# Does a defect emit during stress? The hidden assumption in AC trap occupancy

A rectangular gate waveform drives a two-state oxide defect, which is either empty (neutral) or filled with one electron. Each period has a stress phase $t_s$ and a relaxation phase $t_r$. The transition rates are constant within each phase, and $p$ is the probability that the defect is filled. With capture only under stress (time constant $\tau_c$) and emission only during relaxation (time constant $\tau_e$), the periodic occupancy at the end of stress is

$$p_0=\frac{1-e^{-a}}{1-e^{-a-b}},\qquad a=\frac{t_s}{\tau_c},\quad b=\frac{t_r}{\tau_e}.$$

The assumption examined here is that **no emission occurs during stress**. Capture during relaxation remains excluded throughout.

## Where the assumption enters

Let $\tau_x$ be the emission time constant under stress. The stress-phase rate equation is

$$\frac{dp}{dt}=\frac{1-p}{\tau_c}-\frac{p}{\tau_x}.$$

The formula for $p_0$ follows when the last term is deleted. To keep it, define $r=\tau_c/\tau_x$.

The size of $r$ follows from detailed balance. Let the defect exchange electrons with a channel in thermal equilibrium at temperature $T$, let its two charge states have equal degeneracy, and let its level lie an energy $\Delta$ below the channel Fermi level during stress. Under constant stress the ratio of empty to filled probability is then $e^{-\Delta/k_BT}$. The rate equation gives the same ratio as $\tau_c/\tau_x$, so

$$r=e^{-\Delta/k_BT}.$$

Deleting the emission term therefore means taking $\Delta\gg k_BT$.

## Solving the cycle with emission restored

Let $q$ be the occupancy at the start of stress. At the end of stress,

$$p=\frac{1}{1+r}+\left(q-\frac{1}{1+r}\right)e^{-(1+r)a}.$$

Relaxation multiplies the occupancy by $e^{-b}$. Periodicity therefore requires $q=p\,e^{-b}$, which gives

$$p_r=\frac{1}{1+r}\,\frac{1-e^{-(1+r)a}}{1-e^{-(1+r)a-b}}.$$

One full cycle multiplies any deviation from this state by $e^{-(1+r)a-b}<1$, so every initial occupancy converges to it.

## The first correction

Take the logarithm of $p_r$ and differentiate at $r=0$, with $a$ and $b$ fixed:

$$\left.\frac{d\ln p_r}{dr}\right|_{r=0}=-1+\frac{a}{e^a-1}-\frac{a}{e^{a+b}-1}.$$

Hence, to first order in $r$,

$$\boxed{p_r\simeq p_0(1-rK),\qquad K=1-\frac{a}{e^a-1}+\frac{a}{e^{a+b}-1}}$$

Since $e^a-1>a$ for $a>0$, the factor satisfies $0<K<1$. The correction lowers the occupancy.

For short periods at fixed duty cycle, $a$ and $b$ shrink in proportion, and

$$p_r\to\frac{a}{a+b+ra},\qquad K\to\frac{a}{a+b}.$$

Both limits depend on the ratio $a/b$ and not on the period. Restoring emission thus changes the short-period plateau but leaves it independent of frequency.

## Size at 100 kHz

Consider a model oxide defect in a SiC transistor whose gate driver runs at 100 kHz with a stress duty cycle of 0.5, at 400 K. The assumed parameters are $\tau_c=$ 10 µs, $\tau_e=$ 20 µs and $\Delta=$ 0.1 eV. The results belong to this model defect.

The phase durations give $a=$ 0.500 and $b=$ 0.250. Detailed balance gives $r=$ 0.0550 and $\tau_x=$ 182 µs. Then:

- Without emission during stress, $p_0=$ 0.7457.
- The correction factor is $K=$ 0.677, so the occupancy falls by 3.72 % of $p_0$ to first order.
- The corrected occupancy is 0.7180 to first order and 0.7190 from the full expression for $p_r$.

Keeping the duty cycle, temperature and defect parameters fixed while changing the frequency gives:

| Frequency (kHz) | $p_0$ | $K$ | First-order change $-rKp_0$ | Full change $p_r-p_0$ |
|---:|---:|---:|---:|---:|
| 10 | 0.994 | 0.969 | −0.0529 | −0.0504 |
| 100 | 0.746 | 0.677 | −0.0277 | −0.0268 |
| 1000 | 0.675 | 0.667 | −0.0247 | −0.0239 |

Across these three rows, the size of the first-order change decreases as the frequency rises.

The occupancy $p_0$ without emission during stress is compared with the full $p_r$ for $\Delta=$ 0.1 eV and 0.05 eV in the figure, as a function of gate frequency at a duty cycle of 0.5, $T=$ 400 K, $\tau_c=$ 10 µs and $\tau_e=$ 20 µs. Each curve falls from a low-frequency plateau to a high-frequency one. Emission during stress lowers both plateaus, and more strongly for the level closer to the Fermi level.

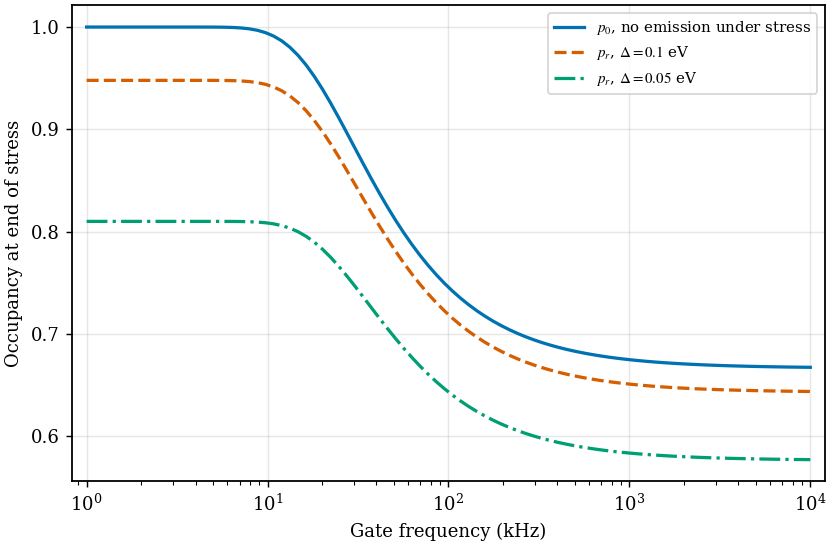

## A test for your own defect parameters

A bound on the full change avoids the expansion. Write $p_r=g((1+r)a)/(1+r)$ with

$$g(x)=\frac{1-e^{-x}}{1-e^{-x-b}},\qquad g'(x)=\frac{e^{-x}(1-e^{-b})}{(1-e^{-x-b})^2}>0.$$

Because $g$ increases, $g((1+r)a)\ge g(a)=p_0$. Therefore

$$\frac{p_0-p_r}{p_0}\le\frac{r}{1+r}<r.$$

To keep the relative reduction below a tolerance $\eta$, it suffices that $\Delta\ge k_BT\ln(1/\eta)$. For $\eta=$ 1 % at 400 K, this requires a level at least 0.159 eV below the Fermi level during stress. The condition holds for every frequency and duty cycle under the stated premises.